\section*{Acoustic plasmon of a two-component carrier plasma}

A doped semiconductor can hold two groups of mobile carriers with very different Fermi velocities, for example electrons in a light valley and in a heavy valley of the conduction band. Such a plasma can have a density wave in which the two groups move against each other, so that their charges nearly cancel. Its frequency is proportional to its wavenumber. The derivation below gives the speed of this wave, called the Pines acoustic plasmon, and its collisionless damping.

\section*{Premises and conventions}

The light component carries the index $l$, the heavy one the index $h$, and $j$ stands for either. The premises are as follows.

\begin{enumerate}
\item The semiconductor is a three-dimensional, uniform bulk crystal. Each component fills one isotropic parabolic valley with effective mass $m_j$, density $n_j$ and twofold spin degeneracy, and $m_l<m_h$.
\item The temperature is zero. In velocity space each component fills a sphere whose radius is the Fermi velocity $v_j$.
\item Collisions and transfer between the valleys are left out, so each component conserves its own particle number.
\item Carriers interact through the average electrostatic potential $\phi$. Exchange and correlation are left out. The crystal background has a constant relative permittivity $\varepsilon_b$.
\item The wavenumber $q$ satisfies $\hbar q\ll m_jv_j$, so the carriers follow the semiclassical equation of motion.
\item The phase velocity satisfies $v_h\ll\omega/q\ll v_l$.
\end{enumerate}

SI units are used. Both components are electrons with charge $-e$, where $e>0$. All perturbations vary as $\exp[i(qx-\omega t)]$ with $q>0$, so a damped wave has $\mathrm{Im}\,\omega<0$. The plasma frequency of each component is defined by
\begin{equation}
\omega_j^2=\frac{n_je^2}{\varepsilon_0\varepsilon_b m_j}.
\label{eq:wp}
\end{equation}

\section*{Step 1: density response of one component}

Let $f_j(\mathbf v)$ be the density of carriers in velocity space, normalised to $n_j$. In equilibrium it equals $3n_j/(4\pi v_j^3)$ inside the Fermi sphere and zero outside. The wave accelerates carriers along $x$, so the two transverse velocity components can be integrated out. At fixed $v_x$ they fill a disc of area $\pi(v_j^2-v_x^2)$, which gives
\begin{equation}
F_j(v_x)=\frac{3n_j}{4v_j^3}\left(v_j^2-v_x^2\right),\qquad |v_x|<v_j .
\label{eq:F}
\end{equation}
This function goes to zero at $v_x=\pm v_j$. Its derivative therefore has no delta function at the edges and equals $-3n_jv_x/(2v_j^3)$ inside them.

The electric field is $E=-iq\phi$, and the acceleration is $-eE/m_j=ieq\phi/m_j$. To first order in $\phi$, the collisionless kinetic equation for the perturbation $\delta F_j$ reads
\begin{equation}
-i(\omega-qv_x)\,\delta F_j+\frac{ieq\phi}{m_j}\frac{dF_j}{dv_x}=0 .
\label{eq:vlasov}
\end{equation}
Solving for $\delta F_j$ and integrating over $v_x$ gives the density perturbation
\begin{equation}
\delta n_j=\frac{eq\phi}{m_j}\int_{-v_j}^{v_j}\frac{dF_j/dv_x}{\omega-qv_x}\,dv_x .
\label{eq:dn1}
\end{equation}

Now set $v_x=v_jt$ and $u_j=\omega/(qv_j)$. The number $u_j$ is the phase velocity in units of the Fermi velocity. Then
\begin{equation}
\delta n_j=-\frac{3n_je\phi}{2m_jv_j^2}\int_{-1}^{1}\frac{t\,dt}{u_j-t}.
\label{eq:dn2}
\end{equation}
Because $t/(u-t)=-1+u/(u-t)$, the integral is $-2+u\ln[(u+1)/(u-1)]$. The response becomes
\begin{equation}
\delta n_j=\frac{3n_je\phi}{m_jv_j^2}\,G(u_j),\qquad
G(u)=1-\frac u2\ln\frac{u+1}{u-1}.
\label{eq:G}
\end{equation}
A perturbation that grows from zero in the past has $\mathrm{Im}\,\omega>0$. Equation (\ref{eq:G}), with the principal logarithm, holds in that half plane. Values on the real axis are reached from above, and a damped mode is found by analytic continuation further down.

\section*{Step 2: the mode condition}

A free oscillation has no external charge. Poisson's equation is then
\begin{equation}
\varepsilon_0\varepsilon_bq^2\phi=-e(\delta n_l+\delta n_h).
\label{eq:poisson}
\end{equation}
Define the screening wavenumber of each component by
\begin{equation}
k_j^2=\frac{3\omega_j^2}{v_j^2}.
\label{eq:k}
\end{equation}
With (\ref{eq:wp}), the response (\ref{eq:G}) can be written as $\delta n_j=(\varepsilon_0\varepsilon_bk_j^2\phi/e)\,G(u_j)$. Inserting this in (\ref{eq:poisson}) and dividing by $\varepsilon_0\varepsilon_bq^2\phi$ gives
\begin{equation}
1+\frac{k_l^2}{q^2}G(u_l)+\frac{k_h^2}{q^2}G(u_h)=0 .
\label{eq:mode}
\end{equation}
The left side is the longitudinal dielectric function divided by $\varepsilon_b$. Each component enters through its own ratio $u_j$, and premise 6 makes one ratio small and the other large.

\section*{Step 3: the two limits of the response}

\textbf{Light component, $|u_l|\ll1$.} For $\mathrm{Im}\,u>0$ the argument of $u-1$ lies between $0$ and $\pi$. Hence $\ln(u-1)=\ln(1-u)+i\pi$, and
\begin{equation}
G(u)=1-\frac u2\ln\frac{1+u}{1-u}+\frac{i\pi u}{2}.
\label{eq:cont}
\end{equation}
The right side is analytic across the real interval $-1<u<1$. It therefore supplies the continuation needed for a damped wave. Since $\ln[(1+u)/(1-u)]=2u+\dots$, the expansion is
\begin{equation}
G(u)=1+\frac{i\pi u}{2}-u^2+\dots
\label{eq:small}
\end{equation}
The leading term, $1$, is static screening: the light carriers adjust their density to the instantaneous potential. The next term is imaginary and will produce the damping.

\textbf{Heavy component, $|u_h|\gg1$.} Here $1/(u-t)$ can be expanded in powers of $t/u$. The integral in (\ref{eq:dn2}) then has the leading term $u^{-2}\int_{-1}^{1}t^2dt=2/(3u^2)$, because the term linear in $t$ integrates to zero. Multiplying by $-1/2$ gives
\begin{equation}
G(u)=-\frac{1}{3u^2}+\dots
\label{eq:large}
\end{equation}
With (\ref{eq:k}), the heavy term of (\ref{eq:mode}) becomes
\begin{equation}
\frac{k_h^2}{q^2}G(u_h)\simeq-\frac{3\omega_h^2}{v_h^2q^2}\,\frac{q^2v_h^2}{3\omega^2}=-\frac{\omega_h^2}{\omega^2}.
\label{eq:inert}
\end{equation}
The Fermi velocity $v_h$ has cancelled. The heavy carriers respond through their inertia, as carriers initially at rest would. For real $\omega>qv_h$ this response has no imaginary part, since no heavy carrier moves at the phase velocity.

\section*{Step 4: dispersion and speed}

Keep the leading term of each limit. The mode condition becomes
\begin{equation}
1+\frac{k_l^2}{q^2}-\frac{\omega_h^2}{\omega^2}=0
\qquad\Longrightarrow\qquad
\omega=\frac{\omega_hq}{\sqrt{q^2+k_l^2}} .
\label{eq:disp}
\end{equation}
A linear dispersion needs one condition beyond premise 6, namely $q\ll k_l$: the wavelength must be long compared with the screening length of the light carriers. Then $q^2$ drops out under the root, and
\begin{equation}
\omega=sq,\qquad s=\frac{\omega_h}{k_l}=\frac{v_l\,\omega_h}{\sqrt3\,\omega_l}.
\label{eq:s}
\end{equation}
Inserting (\ref{eq:wp}) shows how the speed depends on the band parameters:
\begin{equation}
s=v_l\sqrt{\frac{n_hm_l}{3n_lm_h}} .
\label{eq:sband}
\end{equation}
The background permittivity has cancelled.

The reason for the cancellation is near-neutrality. For the light component $\delta n_l\simeq\varepsilon_0\varepsilon_bk_l^2\phi/e$, while (\ref{eq:poisson}) fixes the sum of both perturbations. Their ratio is
\begin{equation}
\frac{\delta n_l+\delta n_h}{\delta n_l}\simeq-\frac{q^2}{k_l^2}.
\label{eq:neutral}
\end{equation}
For $q\ll k_l$ the two densities oscillate in opposition with nearly equal amplitudes.

This picture gives a second route to the speed. Let $V$ be the mean velocity of the heavy carriers. Their continuity equation is $\partial_t\delta n_h=-n_h\partial_xV$, and their equation of motion is $m_h\partial_tV=e\,\partial_x\phi$. Neutrality and static screening give $\phi=-m_lv_l^2\,\delta n_h/(3n_le)$. Eliminating $V$ and $\phi$ yields
\begin{equation}
\frac{\partial^2\delta n_h}{\partial t^2}
=\frac{n_hm_lv_l^2}{3n_lm_h}\,\frac{\partial^2\delta n_h}{\partial x^2}.
\label{eq:wave}
\end{equation}
This is a wave equation with the speed (\ref{eq:sband}). The heavy carriers supply the inertia, and the compressed light Fermi gas supplies the restoring force.

\section*{Step 5: Landau damping}

Now retain the imaginary term of (\ref{eq:small}), again for $q\ll k_l$. The mode condition is
\begin{equation}
\frac{k_l^2}{q^2}\left(1+\frac{i\pi}{2}\frac{\omega}{qv_l}\right)=\frac{\omega_h^2}{\omega^2}.
\label{eq:damp1}
\end{equation}
Multiplying by $\omega^2q^2/k_l^2$ and using $s=\omega_h/k_l$ gives
\begin{equation}
\omega^2\left(1+\frac{i\pi}{2}\frac{\omega}{qv_l}\right)=s^2q^2 .
\label{eq:damp2}
\end{equation}
In the small second term $\omega$ may be replaced by $sq$, since the error is of second order in $s/v_l$. Taking the square root and using $(1+z)^{-1/2}\simeq1-z/2$ leads to
\begin{equation}
\omega\simeq sq\left(1-\frac{i\pi}{4}\frac{s}{v_l}\right),
\qquad
\frac{\mathrm{Im}\,\omega}{\mathrm{Re}\,\omega}=-\frac{\pi}{4}\frac{s}{v_l}.
\label{eq:damp}
\end{equation}

The damping comes from light carriers with $v_x=\omega/q$, which stay in step with the wave. By (\ref{eq:F}), more carriers move slightly slower than the wave than slightly faster, so the wave loses energy to them. During one period $2\pi/(sq)$ the amplitude falls by the factor
\begin{equation}
\exp\left(-\frac{\pi^2s}{2v_l}\right).
\label{eq:period}
\end{equation}
This factor does not depend on $q$.

\section*{Step 6: which band structures satisfy the premises}

The assumed order of velocities must be checked against the speed it produced. For one spherical valley with two spin states,
\begin{equation}
v_j=\frac{\hbar}{m_j}\left(3\pi^2n_j\right)^{1/3}.
\label{eq:vf}
\end{equation}
Together with (\ref{eq:sband}) this gives
\begin{equation}
\frac{s}{v_l}=\sqrt{\frac{n_hm_l}{3n_lm_h}},\qquad
\frac{s}{v_h}=\sqrt{\frac{m_h}{3m_l}}\left(\frac{n_h}{n_l}\right)^{1/6}.
\label{eq:check}
\end{equation}
At equal densities both inequalities, $s\ll v_l$ and $s\gg v_h$, require $m_h\gg3m_l$ in the sense that $\sqrt{m_h/(3m_l)}$ is large.

How heavy must the heavy carriers be for the plasmon speed to lie well between the two Fermi velocities? The plot shows $s$ from (\ref{eq:sband}) and $v_h$, both in units of $v_l$, against the mass ratio at equal densities $n_l=n_h$. The two curves cross at $m_h=3m_l$; beyond this point $s$ lies between $v_h$ and $v_l$, and the ratios $s/v_h$ and $v_l/s$ both grow only as the square root of the mass ratio.

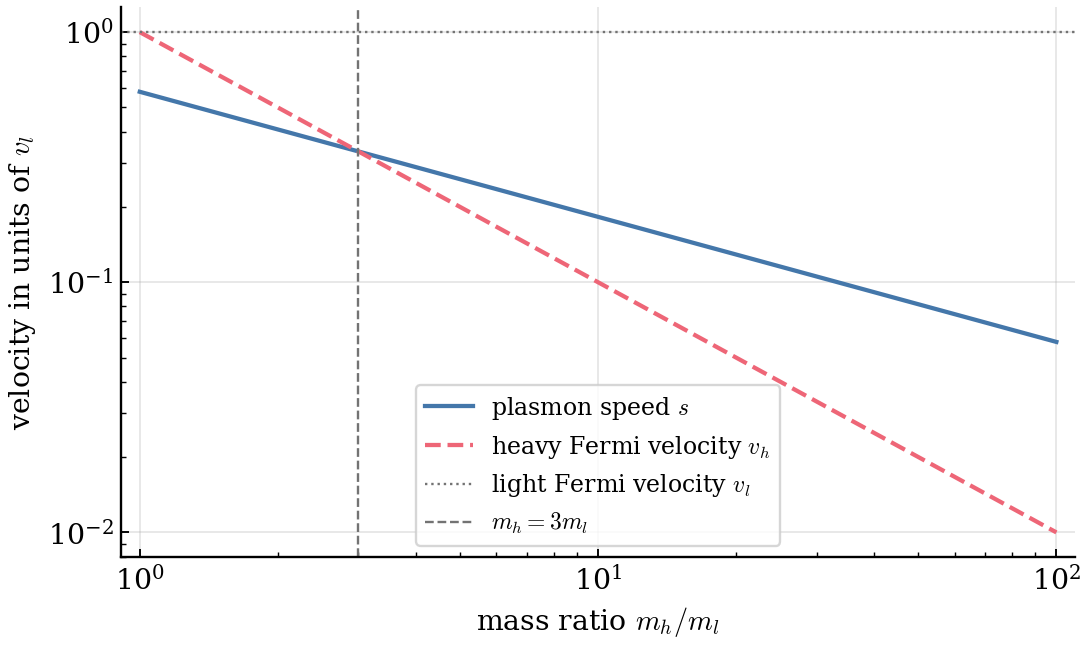

Two parabolic bands that share the same band edge behave differently. A common Fermi level then gives $n_j\propto m_j^{3/2}$, and the first ratio becomes
\begin{equation}
\frac{s}{v_l}=\frac{1}{\sqrt3}\left(\frac{m_h}{m_l}\right)^{1/4}>\frac{1}{\sqrt3}.
\label{eq:touch}
\end{equation}
The condition $s\ll v_l$ cannot be met, whatever the mass ratio. Raising the heavy band edge above the light one lowers the heavy density at a given Fermi level, and by (\ref{eq:check}) the ratio $s/v_l$ falls in proportion to $\sqrt{n_h}$. Since $n_h$ goes to zero as the heavy band edge approaches the Fermi level, a large enough offset meets the condition $s\ll v_l$.

\section*{Numerical illustration: a model two-valley semiconductor}

Consider a model n-type semiconductor with a light valley and a heavy valley. Its parameters are assumed: masses of 0.02 and 0.5 free-electron masses, a density of 10¹⁸ cm$^{-3}$ in each valley, and a background permittivity of 12. The results belong to this model.

Equal densities give both valleys the same Fermi wavenumber $k_F=(3\pi^2n)^{1/3}$, where $n=n_l=n_h$. A common Fermi level therefore requires the heavy valley minimum to lie above the light one by
\begin{equation}
\Delta=\frac{\hbar^2k_F^2}{2}\left(\frac1{m_l}-\frac1{m_h}\right),
\label{eq:offset}
\end{equation}
which is 175 meV.

The Fermi velocities from (\ref{eq:vf}) are 1.79 × 10⁶ m/s for the light carriers and 7.16 × 10⁴ m/s for the heavy ones. Equation (\ref{eq:s}) places the acoustic plasmon between them:

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
speed $s$ & 2.07 × 10⁵ m/s \\
$s/v_l$ & 0.115 \\
$s/v_h$ & 2.89 \\
$\mathrm{Im}\,\omega/\mathrm{Re}\,\omega$ & −0.0907 \\
amplitude factor per period & 0.566
\end{tabular}
\end{center}

Take a wavenumber of 0.01 nm$^{-1}$. The screening wavenumber $k_l$ is 0.111 nm$^{-1}$, so $q/k_l$ is 0.0898. The linear law gives a plasmon energy $\hbar sq$ of 1.36 meV. The full root in (\ref{eq:disp}) multiplies this by 0.9960. The amplitude decays by a factor $e$ in the time $1/|\mathrm{Im}\,\omega|=4v_l/(\pi s^2q)$, which is 5.33 ps.

The ratio $s/v_h$ is finite, so the two limits of Step 3 can be tested by keeping the complete functions $G$. Write $u=\omega/(qv_l)$, $\sigma=s/v_l$ and $r=v_l/v_h$. For $q\ll k_l$ the first term of (\ref{eq:mode}) drops out, and $k_h^2/k_l^2=3\sigma^2r^2$. The mode condition then reads
\begin{equation}
G(u)+3\sigma^2r^2\,G(ru)=0,
\label{eq:full}
\end{equation}
where $G(u)$ is taken from (\ref{eq:cont}) and $G(ru)$ from (\ref{eq:G}). Start with $\mathrm{Re}\,u=\sigma$, and in turn solve the imaginary part of (\ref{eq:full}) for $\mathrm{Im}\,u$ and the real part for $\mathrm{Re}\,u$. The iteration settles at a speed $v_l\,\mathrm{Re}\,u$ of 2.11 × 10⁵ m/s and a damping ratio $\mathrm{Im}\,u/\mathrm{Re}\,u$ of −0.0864. In this model, (\ref{eq:s}) therefore reproduces the speed to within $1/20$, and (\ref{eq:damp}) reproduces the damping ratio to within $1/10$.